# Two-mechanism self-diffusion: response of the crossover temperature and the apparent activation energy

## Premises

Host atoms move by two independent mechanisms, one carried by self-interstitials (I) and one by vacancies (V). The defects are dilute. Each mechanism $X$ contributes $D_X=\phi_X c_X d_X$ to the tracer self-diffusion coefficient, where $c_X$ is the site fraction of the defect, $d_X$ its diffusivity and $\phi_X$ a constant correlation factor.

Take $c_X$ at its thermal equilibrium value, and let both $c_X$ and $d_X$ follow Arrhenius laws with constant parameters. With Boltzmann's constant $k$ and $\beta=1/kT$,

$$D=D_I+D_V=A_I e^{-\beta Q_I}+A_V e^{-\beta Q_V}. \tag{1}$$

Each $Q_X$ is the sum of a formation enthalpy and a migration enthalpy. The prefactors $A_X$ are positive, and all four parameters are independent of temperature.

Notation:

- $\Delta Q=Q_I-Q_V$, $L=\ln(A_I/A_V)$ and $u=\Delta Q/kT$.
- $r=D_I/D_V$ is the ratio of the two terms.
- $f=D_I/D$ is the interstitial share, and $1-f$ is the vacancy share.

## Crossover temperature

Dividing the two terms of (1) gives

$$\ln r=L-\frac{\Delta Q}{kT},\qquad f=\frac{r}{1+r}. \tag{2}$$

The shares are equal when $\ln r=0$, that is, at

$$T_x=\frac{Q_I-Q_V}{k\ln(A_I/A_V)}. \tag{3}$$

For nonzero $\Delta Q$ and $L$, this is positive when the two have the same sign: the mechanism with the larger activation energy must also have the larger prefactor. That mechanism has the larger share above $T_x$ and the smaller share below it. If the signs are opposite, $\ln r$ has no zero and one mechanism leads at every temperature.

## Apparent activation energy

Define the apparent, or local, activation energy by the slope of the Arrhenius plot, $Q_{\rm app}=-d\ln D/d\beta$. Since $dD_X/d\beta=-Q_XD_X$,

$$Q_{\rm app}=\frac{Q_ID_I+Q_VD_V}{D}=fQ_I+(1-f)Q_V=Q_V+f\,\Delta Q. \tag{4}$$

This is the share-weighted mean of the two energies. It lies between them and equals their arithmetic mean at $T_x$. Call $f\Delta Q$ the *excess* over the vacancy value.

## Rules of response

**Small changes.** Differentiating (2), (3) and (4) gives

$$df=f(1-f)\,d\ln r,\qquad d\ln r=dL-\beta\,d(\Delta Q)+u\,\frac{dT}{T}, \tag{5}$$

$$\frac{dT_x}{T_x}=\frac{d(\Delta Q)}{\Delta Q}-\frac{dL}{L}, \tag{6}$$

$$dQ_{\rm app}=f\,dQ_I+(1-f)\,dQ_V+\Delta Q\,df. \tag{7}$$

In (7) the first two terms change the energies being averaged, and the last term changes their weights.

**Finite changes.** Let subscript 0 mark the starting state and a prime the changed state. If a change multiplies $D_I$ by $a$ and $D_V$ by $b$, then

$$\frac{D'}{D_0}=f_0a+(1-f_0)b,\qquad f'=\frac{f_0a}{f_0a+(1-f_0)b}. \tag{8}$$

## Baseline: a model of germanium

The following parameters are assumed. Every number derived from them belongs to the model and is not a measured property of germanium.

| Term | Assumed $Q_X$ (eV) | Assumed $A_X$ (cm²/s) |
|---|---|---|
| Vacancy | 3.1 | 20 |
| Interstitial | 4.0 | 2000 |

The model is assumed to apply from 900 K to 1200 K, called the window below. The working temperature is $T_0$ = 1100 K. There:

- $\Delta Q$ = 0.90 eV, $L$ = 4.61 and $u_0$ = 9.49.
- $D_0$ = 1.26 × 10⁻¹³ cm²/s and $f_0$ = 0.747 %.
- $Q_{\rm app}$ = 3.107 eV, an excess of 6.72 meV.
- $T_x$ = 2268 K.

The crossover lies above the window, so vacancies lead throughout it. Together, $T_x$ and $L$ fix the shares at each temperature inside the window, because (2) can be written $\ln r=L(1-T_x/T)$.

Questions 1 to 5 each make one change to this baseline. In each, find the sign and size of the response of $D$, $f$, $Q_{\rm app}$ and $T_x$.

## Question 1. The temperature rises by 50 K

**Reasoning.** Both terms grow, and the one with the larger activation energy grows by the larger factor. Hence $D$ and $f$ rise. Weight moves to the higher energy, so $Q_{\rm app}$ rises. Equation (3) does not contain the working temperature, so $T_x$ stays fixed.

**Calculation.** From (5) and (7),

$$\frac{dQ_{\rm app}}{dT}=f(1-f)\,\frac{(\Delta Q)^2}{kT^2}. \tag{9}$$

This is positive for either sign of $\Delta Q$. Equivalently $d^2\ln D/d\beta^2=f(1-f)(\Delta Q)^2$, so the Arrhenius plot of (1) is convex.

The slope (9) at $T_0$ predicts a rise of 2.88 meV. For the finite step, $a$ = 6.26 and $b$ = 4.14. By (8), $D$ grows by a factor of 4.16 and the share becomes 1.12 %. By (4), $Q_{\rm app}$ rises by 3.40 meV.

## Question 2. The interstitial prefactor is multiplied by $g$ = 10

**Reasoning.** The interstitial line on the Arrhenius plot moves up without changing slope. It meets the vacancy line at a lower temperature, so $T_x$ falls. The share rises, and $Q_{\rm app}$ rises with it although neither energy has changed. The gain in $D$ is weighted by the small share $f_0$.

**Calculation.** Put $a=g$, $b=1$ and $L'=L+\ln g$:

$$\frac{T_x'}{T_x}=\frac{L}{L+\ln g},\qquad \frac{D'}{D_0}=1+(g-1)f_0,$$

$$Q_{\rm app}'-Q_{\rm app}=\Delta Q\,\frac{(g-1)f_0(1-f_0)}{1+(g-1)f_0}.$$

Here $A_I/A_V=g^2$, so $T_x$ falls to 2/3 of its value, 1512 K, still above the window. The share becomes 7.00 %. The coefficient $D$ rises by 6.72 % and $Q_{\rm app}$ by 56.3 meV.

## Question 3. The interstitial energy rises by $\delta$ = 0.1 eV

**Reasoning.** The interstitial term weakens, so $D$ and $f$ fall and $T_x$ rises. Two effects compete in the excess $f\Delta Q$. To first order, the factor $\Delta Q$ grows by the fraction $\delta/\Delta Q$, while the factor $f$ shrinks by the fraction $(1-f)\delta/kT$. The loss of weight wins when $(1-f)u>1$. At the baseline $(1-f_0)u_0$ = 9.42, so raising $Q_I$ should *lower* $Q_{\rm app}$.

**Calculation.** From (5) and (7),

$$\frac{\partial Q_{\rm app}}{\partial Q_I}=f\,[1-(1-f)u]. \tag{10}$$

At the baseline this is −0.0629, which predicts a fall of 6.29 meV. For the finite step, $a=e^{-\delta/kT_0}$ = 0.348 and $b=1$. The share drops to 0.261 %, $D$ falls by 0.487 %, and $Q_{\rm app}$ falls by 4.11 meV. Since (3) is linear in $\Delta Q$, the crossover rises by $\delta/(kL)$ = 252 K.

**Where the sign turns.** Vary $Q_I$ at fixed $T$, $L$ and $Q_V$. For $u>0$ the product $(1-f)u$ increases steadily from zero without bound, so (10) changes sign once, from positive to negative. The excess therefore has a single maximum, at $(1-f)u=1$. With $1/(1-f)=1+e^{L-u}$ this condition reads $(u-1)e^{u-1}=e^{L-1}$. Hence

$$u^*=1+W(e^{L-1}),\qquad (f\Delta Q)_{\max}=kT\,(u^*-1), \tag{11}$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=z$ for argument $z$. The second relation follows from $fu=u-1$ at the maximum.

At $T_0$ the turning point is $\Delta Q^*=kT_0u^*$ = 0.345 eV. With these prefactors, no choice of $Q_I$ lifts $Q_{\rm app}$ more than 0.250 eV above $Q_V$.

## Question 4. The vacancy energy rises by the same $\delta$

**Reasoning.** Now the leading term weakens, so $D$ falls by nearly the full Boltzmann factor. The interstitial share rises. The difference $\Delta Q$ shrinks, so $T_x$ falls.

For $Q_{\rm app}$, split the change into two steps. First raise both energies by $\delta$: the shares stay fixed and $Q_{\rm app}$ rises by $\delta$. Then lower $Q_I$ by $\delta$: because $\Delta Q$ stays above $\Delta Q^*$, this raises $Q_{\rm app}$ further. The total rise should exceed $\delta$.

**Calculation.** From (5) and (7),

$$\frac{\partial Q_{\rm app}}{\partial Q_V}=(1-f)(1+fu). \tag{12}$$

The derivatives (10) and (12) sum to 1, as the first step requires. At the baseline (12) equals 1.063, which predicts a rise of 106 meV.

For the finite step, $a=1$ and $b$ = 0.348. Then $D'/D_0$ = 0.353, the share becomes 2.12 %, and $Q_{\rm app}$ rises by 110 meV. The crossover falls by 252 K.

## Question 5. Interstitials are injected

Replace the premise of equilibrium concentrations. A reservoir holds $c_I=S\,c_I^{\rm eq}$, with a uniform supersaturation $S$ that is independent of temperature. Assume that pair generation and recombination are in local equilibrium, so the law of mass action gives $c_Ic_V=c_I^{\rm eq}c_V^{\rm eq}$ and $c_V=c_V^{\rm eq}/S$. The factors $\phi_X$ and $d_X$ are unchanged. Take $S=S_0$ = 10.

**Reasoning.** Injection strengthens the weak mechanism and suppresses the strong one. A modest supersaturation should therefore *slow* self-diffusion. The ratio $r$ gains a factor $S$ from each term, so $f$ and $Q_{\rm app}$ rise and $T_x$ falls.

**Calculation.** The form (1) survives, with prefactors $SA_I$ and $A_V/S$. Put $a=S$ and $b=1/S$:

$$\frac{D'}{D_0}=f_0S+\frac{1-f_0}{S},\qquad r'=S^2r_0,\qquad T_x'=\frac{\Delta Q}{k(L+2\ln S)}. \tag{13}$$

Differentiation gives $d\ln D'/d\ln S=2f'-1$, which is negative as long as vacancies lead.

At $S_0$, $D'/D_0$ = 0.174 and the share is 42.9 %. The apparent activation energy rises to 3.486 eV. Since $S_0^2=A_I/A_V$ here, the crossover temperature is halved, to 1134 K, which is inside the window.

Three consequences follow from (8) and (13):

- $D'$ is smallest at equal shares, $S_m=r_0^{-1/2}$ = 11.5. There $T_x'=T_0$ and $D'/D_0=2\sqrt{f_0(1-f_0)}$ = 0.172.
- The equation $D'=D_0$ has the roots $S=1$ and $S=1/r_0$ = 133. Injection speeds up self-diffusion when $S$ exceeds the second root.
- If the vacancies were instead held at equilibrium, then $b=1$ and the case would be Question 2 with $g=S$. The same injection would raise $D$, so the sign of the response depends on the premise made for the vacancies.

## Question 6. The reservoir fixes the concentration instead of the supersaturation

Start from the state of Question 5 at $T_0$, but hold $c_I$ constant as the temperature varies. Mass action still applies. Let $c_I^{\rm eq}\propto e^{-\beta H}$, with an assumed interstitial formation enthalpy $H$ = 3.0 eV.

**Reasoning.** At $T_0$ the concentrations are those of Question 5, so $D$ and $f$ are the same. On heating, the interstitial term now grows through migration alone, and its activation energy loses $H$. The vacancy fraction $c_V=c_I^{\rm eq}c_V^{\rm eq}/c_I$ acquires the temperature dependence of $c_I^{\rm eq}$, so the vacancy activation energy gains $H$.

Vacancies have the larger share at $T_0$, because $S_0<S_m$. The gain therefore outweighs the loss, and $Q_{\rm app}$ rises. Since $2H>\Delta Q$, the order of the two energies reverses and interstitials lead on the *cold* side. The crossover must then lie below $T_0$.

**Calculation.** The supersaturation is $S=S_0e^{(\beta-\beta_0)H}$, with $\beta_0=1/kT_0$. Both $SD_I$ and $D_V/S$ are again Arrhenius terms, with

$$Q_I'=Q_I-H,\qquad Q_V'=Q_V+H,\qquad L'=L+2\ln S_0-2\beta_0H.$$

Thus $\Delta Q'=\Delta Q-2H$ = −5.1 eV and $L'$ = −54.1. Both are negative, so (3) gives a positive crossover temperature, 1094 K.

Equation (4) holds with the primed energies:

$$Q_{\rm app}'=Q_V+f'\Delta Q+(1-2f')H. \tag{14}$$

At $T_0$ the last term adds 0.424 eV to the value found in Question 5.

## Collected responses

All entries refer to $T_0$, except those of Question 1.

| Case | $D/D_0$ | $f$ (%) | $Q_{\rm app}$ (eV) | $T_x$ (K) |
|---|---|---|---|---|
| Baseline | 1 | 0.747 | 3.107 | 2268 |
| 1. Higher $T$ | 4.16 | 1.12 | 3.110 | 2268 |
| 2. Larger $A_I$ | 1.07 | 7.00 | 3.163 | 1512 |
| 3. Higher $Q_I$ | 0.995 | 0.261 | 3.103 | 2520 |
| 4. Higher $Q_V$ | 0.353 | 2.12 | 3.217 | 2016 |
| 5. Fixed $S$ | 0.174 | 42.9 | 3.486 | 1134 |
| 6. Fixed $c_I$ | 0.174 | 42.9 | 3.910 | 1094 |

Cases 3 and 4 move $T_x$ by equal and opposite amounts, yet they lower $D$ by 0.49 % and 65 % respectively. The crossover depends on the ratio of the two terms, whereas $D$ responds to each term in proportion to its share. Cases 5 and 6 have the same $D$ and the same shares at $T_0$ but different slopes, so away from equilibrium $Q_{\rm app}$ depends on which quantity is held fixed as the temperature changes.

The temperature runs across the window in the plot of $Q_{\rm app}$ for the baseline, for fixed $S$ = 10, and for $c_I$ fixed at the value that this supersaturation gives at $T_0$, with $H$ = 3.0 eV. The baseline stays close to $Q_V$, while the two injected cases cross the equal-share value $(Q_I+Q_V)/2$ = 3.55 eV at their crossover temperatures, 1134 K for fixed $S$ and 1094 K for fixed $c_I$. At fixed $S$ the rise is gentle, whereas at fixed $c_I$ the curve climbs steeply from $Q_I-H$ = 1.0 eV on the cold side toward $Q_V+H$ = 6.1 eV on the hot side.

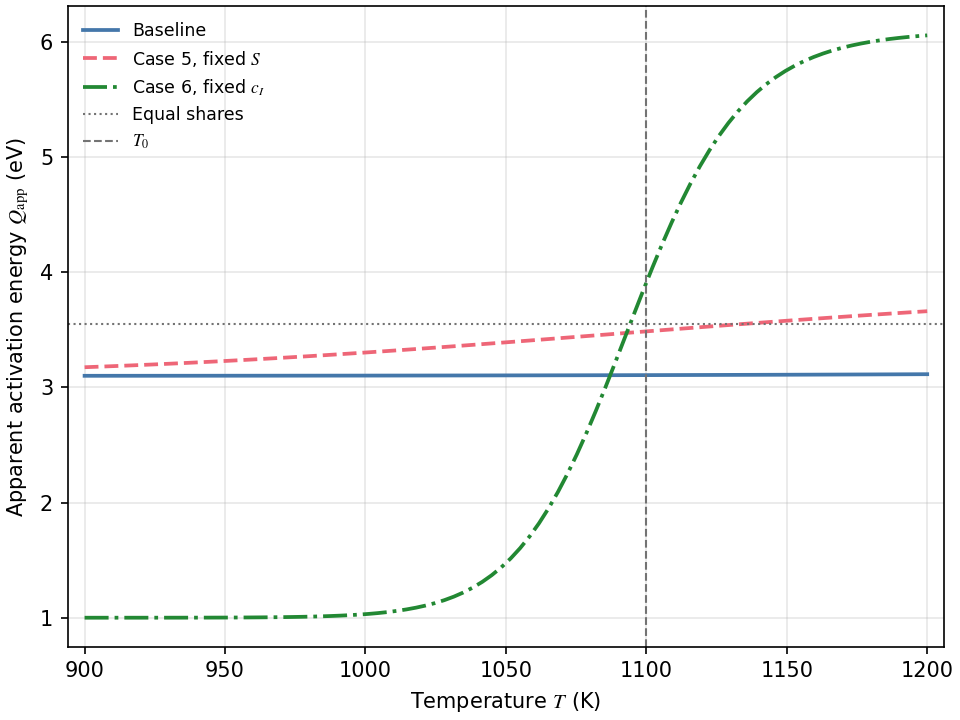

